# The left eigenvector of $\bar H$ and biorthogonality

## Premises

**Student:** Coupled-cluster theory gives me a ket, $e^T|0\rangle$, and then asks for a separate bra, $\langle 0|(1+\Lambda)$, with coefficients of its own. The Hamiltonian is Hermitian. Why can't I take the adjoint of the ket?

**Lecturer:** Because the amplitudes are fixed through the transformed Hamiltonian $\bar H=e^{-T}He^{T}$, and $e^T$ need not be unitary. So $\bar H$ need not be Hermitian, and its left and right eigenvectors have to be found separately. We can get both from five premises.

1. A fixed number of electrons occupies a finite orthonormal set of spin orbitals. In the orthonormal basis of determinants $H$ is real and symmetric. One determinant is the reference $|0\rangle$.
2. Every other determinant is written $|\mu\rangle=\tau_\mu|0\rangle$. The excitation operator $\tau_\mu$ is a product of annihilators of orbitals occupied in $|0\rangle$ and equally many creators of orbitals empty in $|0\rangle$. That number is its rank.
3. A set $\mathcal M$ of excited determinants is chosen as the projection manifold, and $T=\sum_{\mu\in\mathcal M}t_\mu\tau_\mu$. With the definitions
$$E=\langle 0|\bar H|0\rangle,\qquad \Omega_\mu=\langle\mu|\bar H|0\rangle, \tag{1}$$
the amplitudes $t_\mu$ are a real solution of $\Omega_\mu=0$ for all $\mu\in\mathcal M$.
4. The manifold is closed under de-excitation: for different $\mu,\nu\in\mathcal M$, the vector $\tau_\nu^\dagger|\mu\rangle$ is zero or, up to a sign, a member of $\mathcal M$.
5. The matrix $\mathbf A$ with the following elements is invertible:
$$A_{\mu\nu}=\langle\mu|\bar H|\nu\rangle-E\,\delta_{\mu\nu},\qquad \mu,\nu\in\mathcal M. \tag{2}$$

Sums over $\mu$ and $\nu$ run over $\mathcal M$, and a dot product $\mathbf x\cdot\mathbf y=\sum_\mu x_\mu y_\mu$ contains no complex conjugation.

**Student:** The last two premises look chosen to make the proof work.

**Lecturer:** Each enters at a definite step, and we will see there what changes without it. Premise 4 is met by the set of all excitations up to a given rank, since a de-excitation lowers the rank.

First we need three properties of the operators. Creators of empty orbitals and annihilators of occupied orbitals all anticommute with one another, and each $\tau_\mu$ contains an even number of them, so the $\tau_\mu$ commute. Next, $\tau_\mu^\dagger$ tries to remove an electron from an orbital that is empty in $|0\rangle$, so it annihilates the reference. Thus

$$[\tau_\mu,\tau_\nu]=0,\qquad \tau_\mu^\dagger|0\rangle=0,\qquad \langle 0|\tau_\mu=0. \tag{3}$$

Finally, each factor of $T$ raises the rank, which is bounded by the number of electrons. The series for $e^{\pm T}$ therefore terminate, and (3) gives $\langle 0|e^{\pm T}=\langle 0|$.

## The first column

**Student:** Then I object to calling $|0\rangle$ an eigenvector of $\bar H$. You have set the $\Omega_\mu$ to zero inside the manifold and said nothing about the rest.

**Lecturer:** The objection is correct. Inserting the complete set of determinants gives

$$\bar H|0\rangle=E|0\rangle+\sum_{\kappa\notin\mathcal M}\Omega_\kappa|\kappa\rangle, \tag{4}$$

and nothing makes the last sum vanish. Our statements concern the matrix of $\bar H$ in the space spanned by the reference and the manifold. Call it $\mathbf M$, and put the reference first. By premise 3 its first column is $E$ followed by zeros. By (2) its lower block is $\mathbf A+E\mathbf 1$. Hence

$$\mathbf M=\begin{pmatrix}E&\boldsymbol\eta^{\mathsf T}\\ \mathbf 0&\mathbf A+E\mathbf 1\end{pmatrix},\qquad \eta_\nu=\langle 0|\bar H|\nu\rangle. \tag{5}$$

Multiplying a matrix into the first unit vector picks out its first column, so

$$\mathbf M\mathbf R_0=E\,\mathbf R_0,\qquad \mathbf R_0=\begin{pmatrix}1\\ \mathbf 0\end{pmatrix}. \tag{6}$$

The amplitude equations are precisely the statement that the reference is a right eigenvector of $\mathbf M$.

**Student:** If the column vanishes below the corner, why doesn't the row vanish beside it?

**Lecturer:** That inference needs a symmetric matrix. Here $\eta_\nu=\langle 0|He^T|\nu\rangle$, and premise 3 does not set it to zero. The row $(1,\mathbf 0^{\mathsf T})$ multiplied into $\mathbf M$ gives $(E,\boldsymbol\eta^{\mathsf T})$, so $\langle 0|$ fails to be a left eigenvector whenever $\boldsymbol\eta\neq\mathbf 0$.

## The left eigenvector

**Student:** Then how do I know that there is a single left eigenvector for $E$, and that it contains $\langle 0|$ at all?

**Lecturer:** Expand the characteristic determinant along the first column:

$$\det(\mathbf M-z\mathbf 1)=(E-z)\,\det\!\big[\mathbf A-(z-E)\mathbf 1\big]. \tag{7}$$

The eigenvalues of $\mathbf M$ are $E$ and the numbers $E+\omega$, where $\omega$ runs over the eigenvalues of $\mathbf A$. Premise 5 says that no $\omega$ is zero, which is the same as saying that $E$ is a simple root.

Now take a general row $(l_0,\mathbf l^{\mathsf T})$ and require it to be a left eigenvector for $E$:

$$(l_0,\mathbf l^{\mathsf T})(\mathbf M-E\mathbf 1)=\big(0,\;l_0\boldsymbol\eta^{\mathsf T}+\mathbf l^{\mathsf T}\mathbf A\big)=(0,\mathbf 0^{\mathsf T}).$$

The first component is satisfied by any row. If $l_0$ were zero, the remaining components would read $\mathbf l^{\mathsf T}\mathbf A=\mathbf 0^{\mathsf T}$, and invertibility would force $\mathbf l=\mathbf 0$, leaving no vector. So $l_0\neq0$, and we may scale it to 1. Writing $\boldsymbol\lambda$ for the remaining components, we have

$$\boldsymbol\eta^{\mathsf T}+\boldsymbol\lambda^{\mathsf T}\mathbf A=\mathbf 0^{\mathsf T},\qquad \boldsymbol\lambda^{\mathsf T}=-\boldsymbol\eta^{\mathsf T}\mathbf A^{-1}. \tag{8}$$

This solution is unique. Define the de-excitation operator $\Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger$. Since $\langle 0|\tau_\mu^\dagger=\langle\mu|$, the row $\mathbf L_0^{\mathsf T}=(1,\boldsymbol\lambda^{\mathsf T})$ is the bra $\langle 0|(1+\Lambda)$. By (3), $\Lambda|0\rangle=0$, and so

$$\mathbf L_0^{\mathsf T}\mathbf M=E\,\mathbf L_0^{\mathsf T},\qquad \mathbf L_0\cdot\mathbf R_0=\langle 0|(1+\Lambda)|0\rangle=1. \tag{9}$$

**Student:** Unit overlap is just a choice of scale. I see no content in it.

**Lecturer:** The value 1 is a choice. The content is that the overlap, which equals $l_0$, cannot vanish, so that the choice can be made. That came from premise 5.

**Student:** And the ket has an exponential while the bra is linear. Haven't you dropped the higher powers of $\Lambda$?

**Lecturer:** Nothing was expanded. As the $\lambda_\mu$ range over all values, $\langle 0|(1+\Lambda)$ ranges over every bra of our space whose reference coefficient is 1. The linear form is the general one.

## The same coefficients as Lagrange multipliers

**Student:** I know the $\lambda_\mu$ as Lagrange multipliers. Why should a multiplier be a component of an eigenvector?

**Lecturer:** Let the amplitudes vary freely for a moment, keep the definitions (1), and form the Lagrangian

$$\mathcal L=E+\sum_\mu\lambda_\mu\Omega_\mu=\langle 0|(1+\Lambda)\bar H|0\rangle. \tag{10}$$

Stationarity with respect to $\lambda_\mu$ returns $\Omega_\mu=0$. For the amplitudes, the commutation in (3) gives $\partial e^{\pm T}/\partial t_\nu=\pm\tau_\nu e^{\pm T}=\pm e^{\pm T}\tau_\nu$, and therefore $\partial\bar H/\partial t_\nu=\bar H\tau_\nu-\tau_\nu\bar H$. Taking matrix elements and using $\langle 0|\tau_\nu=0$,

$$\frac{\partial E}{\partial t_\nu}=\eta_\nu,\qquad \frac{\partial\Omega_\mu}{\partial t_\nu}=\langle\mu|\bar H|\nu\rangle-\langle\mu|\tau_\nu\bar H|0\rangle. \tag{11}$$

**Student:** To get $\mathbf A$ you need the last term to be $E\delta_{\mu\nu}$. But you have just conceded in (4) that $\bar H|0\rangle$ is not $E|0\rangle$.

**Lecturer:** This is where premise 4 enters. The bra $\langle\mu|\tau_\nu$ is the adjoint of $\tau_\nu^\dagger|\mu\rangle$. For $\mu=\nu$ it is $\langle 0|$, and the term equals $E$. For $\mu\neq\nu$ it is zero or $\pm\langle\kappa|$ with $\kappa$ an excited determinant, and the term is zero or $\pm\Omega_\kappa$. Closure puts $\kappa$ in $\mathcal M$, where $\Omega_\kappa=0$. At a solution of the amplitude equations, then, $\mathbf A$ is their Jacobian, and

$$\frac{\partial\mathcal L}{\partial t_\nu}=\eta_\nu+\sum_\mu\lambda_\mu A_{\mu\nu}. \tag{12}$$

Setting this to zero is equation (8). Without closure, (5) to (9) still hold, but the Jacobian can differ from $\mathbf A$ by terms $\pm\Omega_\kappa$ with $\kappa$ outside the manifold, and the identification with the multipliers is lost.

**Student:** The energy is already fixed by (1). What does the left eigenvector add?

**Lecturer:** Its derivatives. Replace $H$ by $H+xV$, with $V$ real and symmetric and the orbitals held fixed. Since the Jacobian is invertible, the implicit function theorem gives differentiable amplitudes $t_\mu(x)$ near $x=0$. Along this solution all $\Omega_\mu$ in the manifold vanish, so $E(x)=\mathcal L$ for any $\boldsymbol\lambda$. Choose the $\boldsymbol\lambda$ of (8) at $x=0$. In the chain rule every $dt_\nu/dx$ is then multiplied by the vanishing derivative (12), and what remains is

$$\left.\frac{dE}{dx}\right|_{x=0}=\langle 0|(1+\Lambda)\,e^{-T}Ve^{T}|0\rangle. \tag{13}$$

The slope is the matrix element of the transformed perturbation between the left and right eigenvectors.

## The other right eigenvectors

**Student:** Now the other states. They should be orthogonal to the first, and the first is $|0\rangle$. So I expect them to have no reference component.

**Lecturer:** Test that on (5). Write a right eigenvector as a column with reference component $r_0$ and manifold components $\mathbf r$, and its eigenvalue as $E+\omega$. The two block rows are

$$Er_0+\boldsymbol\eta\cdot\mathbf r=(E+\omega)r_0,\qquad (\mathbf A+E\mathbf 1)\mathbf r=(E+\omega)\mathbf r,$$

which simplify to

$$\omega\,r_0=\boldsymbol\eta\cdot\mathbf r,\qquad \mathbf A\mathbf r=\omega\,\mathbf r. \tag{14}$$

If $\mathbf r=\mathbf 0$, the vector is a multiple of $\mathbf R_0$. For every other eigenvector, $\mathbf r$ is an eigenvector of $\mathbf A$, found without any reference to $r_0$. Premise 5 gives $\omega\neq0$, so the first equation fixes $r_0$. Now multiply (8) into $\mathbf r$:

$$\boldsymbol\eta\cdot\mathbf r=-\boldsymbol\lambda^{\mathsf T}\mathbf A\mathbf r=-\omega\,\boldsymbol\lambda\cdot\mathbf r.$$

Dividing by $\omega$ gives the result

$$\boxed{\,r_0=\frac{\boldsymbol\eta\cdot\mathbf r}{\omega}=-\sum_\mu\lambda_\mu r_\mu\,} \tag{15}$$

In operator form, with $R=r_0+\sum_\mu r_\mu\tau_\mu$, the last equality reads

$$\langle 0|(1+\Lambda)R|0\rangle=r_0+\boldsymbol\lambda\cdot\mathbf r=0. \tag{16}$$

So there is an orthogonality, but it is to the left eigenvector. The ordinary overlap with the right eigenvector $|0\rangle$ is $r_0$, and it is nonzero whenever $\boldsymbol\eta\cdot\mathbf r$ is.

**Student:** One form of (15) contains the excitation energy $\omega$ and the other does not. How can a single $\boldsymbol\lambda$ serve states with different $\omega$?

**Lecturer:** Because $\boldsymbol\lambda^{\mathsf T}$ contains $\mathbf A^{-1}$, and $\mathbf A^{-1}$ acts on each eigenvector of $\mathbf A$ as multiplication by that eigenvector's own $1/\omega$.

**Student:** And if $\omega$ is zero after all?

**Lecturer:** Then premise 5 is violated, and there is a nonzero $\mathbf r$ with $\mathbf A\mathbf r=\mathbf 0$. Multiplying (8) into it would require $\boldsymbol\eta\cdot\mathbf r=0$. If that product is not zero, (8) has no solution, and no left eigenvector for $E$ has unit overlap with $|0\rangle$. If it is zero, (14) holds for every $r_0$, and the reference component is undetermined. In neither case does (15) survive.

## The full biorthogonal set

**Student:** You have paired one bra with all the kets. Biorthogonality should pair every bra with every ket.

**Lecturer:** Take a left eigenvector $(l_0,\mathbf l^{\mathsf T})$ with eigenvalue $E+\omega$ and $\omega\neq0$. The first column of (5) gives $El_0=(E+\omega)l_0$, so $l_0=0$. The other columns then give $\mathbf l^{\mathsf T}\mathbf A=\omega\,\mathbf l^{\mathsf T}$. Your expectation of a vanishing reference component is thus true of the other left eigenvectors.

To have a complete set, add the premise that $\mathbf A$ is diagonalisable, which holds, for instance, if its eigenvalues are distinct. They may be complex, since $\mathbf A$ need not be symmetric. Arrange its eigenvectors $\mathbf r_k$, $k\ge1$, as the columns of a matrix, and call the rows of the inverse matrix $\mathbf l_k^{\mathsf T}$. These rows are left eigenvectors of $\mathbf A$, and by the definition of an inverse

$$\mathbf l_j\cdot\mathbf r_k=\delta_{jk},\qquad \sum_{k\ge1}\mathbf r_k\mathbf l_k^{\mathsf T}=\mathbf 1.$$

The eigenvectors of $\mathbf M$ for $k\ge1$ are

$$\mathbf R_k=\begin{pmatrix}-\boldsymbol\lambda\cdot\mathbf r_k\\ \mathbf r_k\end{pmatrix},\qquad \mathbf L_k^{\mathsf T}=(0,\mathbf l_k^{\mathsf T}). \tag{17}$$

There are four kinds of overlap. Equation (9) gives $\mathbf L_0\cdot\mathbf R_0=1$, and (16) gives $\mathbf L_0\cdot\mathbf R_k=0$. The zero in $\mathbf L_j$ gives $\mathbf L_j\cdot\mathbf R_0=0$. The same zero removes the reference component from $\mathbf L_j\cdot\mathbf R_k$, leaving $\mathbf l_j\cdot\mathbf r_k$. Together,

$$\mathbf L_j\cdot\mathbf R_k=\delta_{jk}\qquad(j,k\ge0). \tag{18}$$

Completeness follows by adding the term $k=0$ to the sum of the others:

$$\sum_{k\ge0}\mathbf R_k\mathbf L_k^{\mathsf T}=\begin{pmatrix}1&\boldsymbol\lambda^{\mathsf T}\\ \mathbf 0&\mathbf 0\end{pmatrix}+\begin{pmatrix}0&-\boldsymbol\lambda^{\mathsf T}\\ \mathbf 0&\mathbf 1\end{pmatrix}=\mathbf 1. \tag{19}$$

**Student:** Nowhere did you use that $E$ is the ground-state energy.

**Lecturer:** No. The results hold for any solution of the amplitude equations that meets the premises. By (7), $E$ is the eigenvalue of $\mathbf M$ with the lowest real part when every $\omega$ has a positive real part. That is the condition under which we call $|0\rangle$ and $\langle 0|(1+\Lambda)$ the right and left ground eigenvectors.

**Student:** I still want my adjoint back. If the manifold contains every excited determinant, Hermiticity has to show up somewhere.

**Lecturer:** It does. The last sum in (4) is then empty, so $|\Psi\rangle=e^T|0\rangle$ obeys $H|\Psi\rangle=E|\Psi\rangle$. Taking the adjoint, $\langle\Psi|H=E\langle\Psi|$, and therefore

$$\langle\Psi|e^T\bar H=\langle\Psi|He^T=E\,\langle\Psi|e^T.$$

So $\langle\Psi|e^T$ is a left eigenvector for $E$, with reference component $\langle\Psi|\Psi\rangle$. We proved that this eigenvector is unique up to scale. Using $e^T|\mu\rangle=\tau_\mu|\Psi\rangle$ for its other components, we find

$$\langle 0|(1+\Lambda)e^{-T}=\frac{\langle\Psi|}{\langle\Psi|\Psi\rangle},\qquad \lambda_\mu=\frac{\langle\Psi|\tau_\mu|\Psi\rangle}{\langle\Psi|\Psi\rangle}. \tag{20}$$

Equation (16) then says that $|\Psi\rangle$ is orthogonal, in the ordinary sense, to the other eigenstates $e^TR|0\rangle$ of $H$. For a truncated manifold the first step of this argument is unavailable, while (8), (15) and (18) remain valid.

## Numerical illustration: a heteronuclear Hubbard dimer

**Student:** Show me a case in which $r_0$ really is not zero.

**Lecturer:** Take two electrons of opposite spin on two sites:

$$H=-t\sum_\sigma\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)+\frac\Delta2(n_2-n_1)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow}.$$

Here $n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. A $t$ without an index is the hopping energy, taken positive. The site offset is $\Delta=t$, and we assume the model value $U=4\,t$.

In the site basis the triplet has energy zero. The two doubly occupied configurations have energies $U\mp\Delta$. Each couples by $-\sqrt2\,t$ to the singlet with one electron per site, whose diagonal energy is zero. The three singlet energies are therefore the roots of

$$z\big[(z-U)^2-\Delta^2\big]-4t^2(z-U)=0. \tag{21}$$

For the reference we use the orbitals of the one-electron part, $g=(\cos\theta,\sin\theta)$ and $u=(-\sin\theta,\cos\theta)$. At $\Delta=t$ they have $\cos2\theta=1/\sqrt5$, $\sin2\theta=2/\sqrt5$ and energies $\mp\sqrt5\,t/2$. Set

$$|0\rangle=g_\uparrow^\dagger g_\downarrow^\dagger|\text{vac}\rangle,\qquad \tau_a=u_\uparrow^\dagger g_\uparrow,\qquad \tau_b=u_\downarrow^\dagger g_\downarrow,\qquad \tau_d=\tau_a\tau_b.$$

The manifold $\{a,b,d\}$ is closed, and it is complete in this spin sector. The interaction elements are $U$ times the site sums

$$\sum_i g_i^4=\sum_i u_i^4=\tfrac35,\qquad \sum_i g_i^2u_i^2=\tfrac25,\qquad \sum_i g_iu_i^3=-\sum_i g_i^3u_i=\tfrac15.$$

In the order $0,a,b,d$,

$$H=\sqrt5\,t\begin{pmatrix}-1&0&0&0\\0&0&0&0\\0&0&0&0\\0&0&0&1\end{pmatrix}+\frac U5\begin{pmatrix}3&-1&-1&2\\-1&2&2&1\\-1&2&2&1\\2&1&1&3\end{pmatrix}.$$

**Student:** That reference couples to the single excitations. Don't you need Hartree–Fock orbitals?

**Lecturer:** No premise asked for them. With $t_a=t_b$, the ket $e^T|0\rangle$ has components $(1,t_a,t_a,C)$, where $C=t_d+t_a^2$. Because the manifold is complete, the amplitude equations are equivalent to $H|\Psi\rangle=E|\Psi\rangle$. Its rows $a$ and $d$ read

$$\Big(\frac{4U}5-E\Big)t_a+\frac U5\,C=\frac U5,\qquad \frac{2U}5\,t_a+\Big(\sqrt5\,t+\frac{3U}5-E\Big)C=-\frac{2U}5.$$

The lowest root of (21) is $E=-0.8595\,t$. It gives $t_a=0.2699$, $C=-0.3697$ and $t_d=-0.4426$. Since $T^3=0$, we have $e^{\pm T}=1\pm T+T^2/2$, and multiplying out gives

$$\frac{\mathbf M}{t}=\begin{pmatrix}-0.8595 & -0.3681 & -0.3681 & 1.6000 \\ 0 & 1.9153 & 1.9153 & 0.3681 \\ 0 & 1.9153 & 1.9153 & 0.3681 \\ 0 & 0.8813 & 0.8813 & 5.0289 \end{pmatrix}.$$

The first column has the form (5), and $\boldsymbol\eta$ in the first row is not zero. Solving (8) gives $\lambda_a=\lambda_b=0.1327$ and $\lambda_d=-0.2883$.

The matrix is unchanged by exchanging $a$ and $b$, so we can take the eigenvectors of $\mathbf A$ odd or even under that exchange. The odd one is the triplet, with $\omega=A_{aa}-A_{ab}$. The even ones are singlets, with $r_a=r_b$ and

$$\begin{pmatrix}A_{aa}+A_{ab}&A_{ad}\\ 2A_{da}&A_{dd}\end{pmatrix}\begin{pmatrix}r_a\\ r_d\end{pmatrix}=\omega\begin{pmatrix}r_a\\ r_d\end{pmatrix}.$$

Scale each to $\mathbf r\cdot\mathbf r=1$ with $r_a>0$, and evaluate the two forms of (15) separately:

| State | $\omega/t$ | $r_a$ | $r_b$ | $r_d$ | $\boldsymbol\eta\cdot\mathbf r/\omega$ | $-\boldsymbol\lambda\cdot\mathbf r$ |
|---|---|---|---|---|---|---|
| triplet | 0.8595 | $1/\sqrt2$ | $-1/\sqrt2$ | 0 | 0 | 0 |
| lower excited singlet | 4.2854 | 0.5582 | 0.5582 | -0.6138 | -0.3251 | -0.3251 |
| upper excited singlet | 6.2932 | 0.2184 | 0.2184 | 0.9511 | 0.2163 | 0.2163 |

Every $\omega$ is positive, so premise 5 holds and $E$ is the ground eigenvalue. The triplet has $r_0=0$ because $\boldsymbol\eta$ and $\boldsymbol\lambda$ are even while its $\mathbf r$ is odd. Both singlets overlap $|0\rangle$, and in each the overlap with $\langle 0|\Lambda$ cancels that contribution, as (16) requires.

**Student:** Both of those columns came from the same matrix $\mathbf M$. I want checks that do not pass through it.

**Lecturer:** There are three. First, the two higher roots of (21) lie $4.2854\,t$ and $6.2932\,t$ above $E$, which are the singlet values of $\omega$.

Second, (20) gives the multipliers from the ket alone:

$$\lambda_a=\frac{t_a(1+C)}{1+2t_a^2+C^2}=0.1327,\qquad \lambda_d=\frac{C}{1+2t_a^2+C^2}=-0.2883.$$

Third, vary the offset. Implicit differentiation of (21) gives

$$\frac{dE}{d\Delta}=\frac{2\Delta E}{3E^2-4UE+U^2-\Delta^2-4t^2}=-0.0637.$$

The corresponding perturbation in (13), in our four determinants, is

$$V=\frac{n_2-n_1}{2}=\frac1{\sqrt5}\begin{pmatrix}-1&1&1&0\\1&0&0&1\\1&0&0&1\\0&1&1&1\end{pmatrix}.$$

The bra $\langle 0|$ by itself gives $\langle 0|e^{-T}Ve^T|0\rangle=-0.2058$. The term in $\Lambda$ adds $0.1420$, so the left eigenvector $\langle 0|(1+\Lambda)$ gives $-0.0637$, the slope of the ground-state energy.

The interaction $U$ is varied in the plot at fixed $\Delta=t$, with the amplitudes and multipliers solved anew at each value and our example $U=4\,t$ marked. The bra $\langle 0|$ alone gives a slope that is too negative over the whole range. The positive term in $\Lambda$ makes up the difference, so the curve from the left eigenvector coincides with the exact slope from (21).

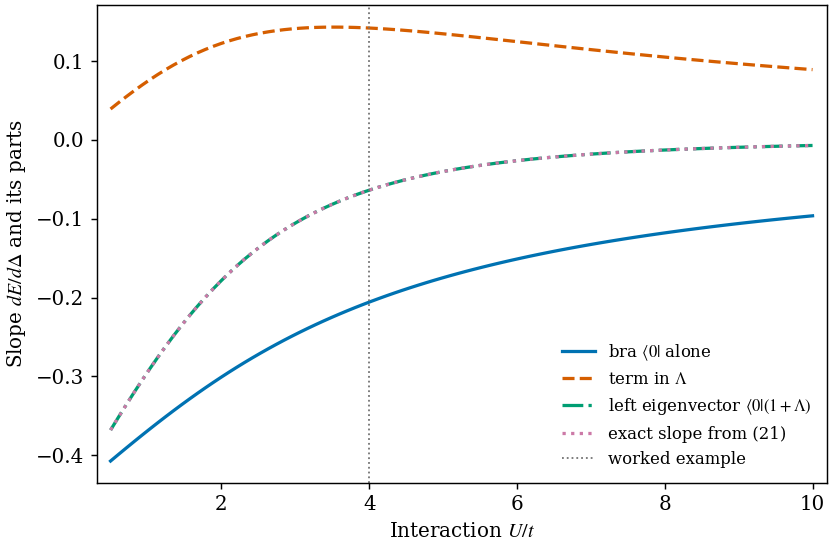

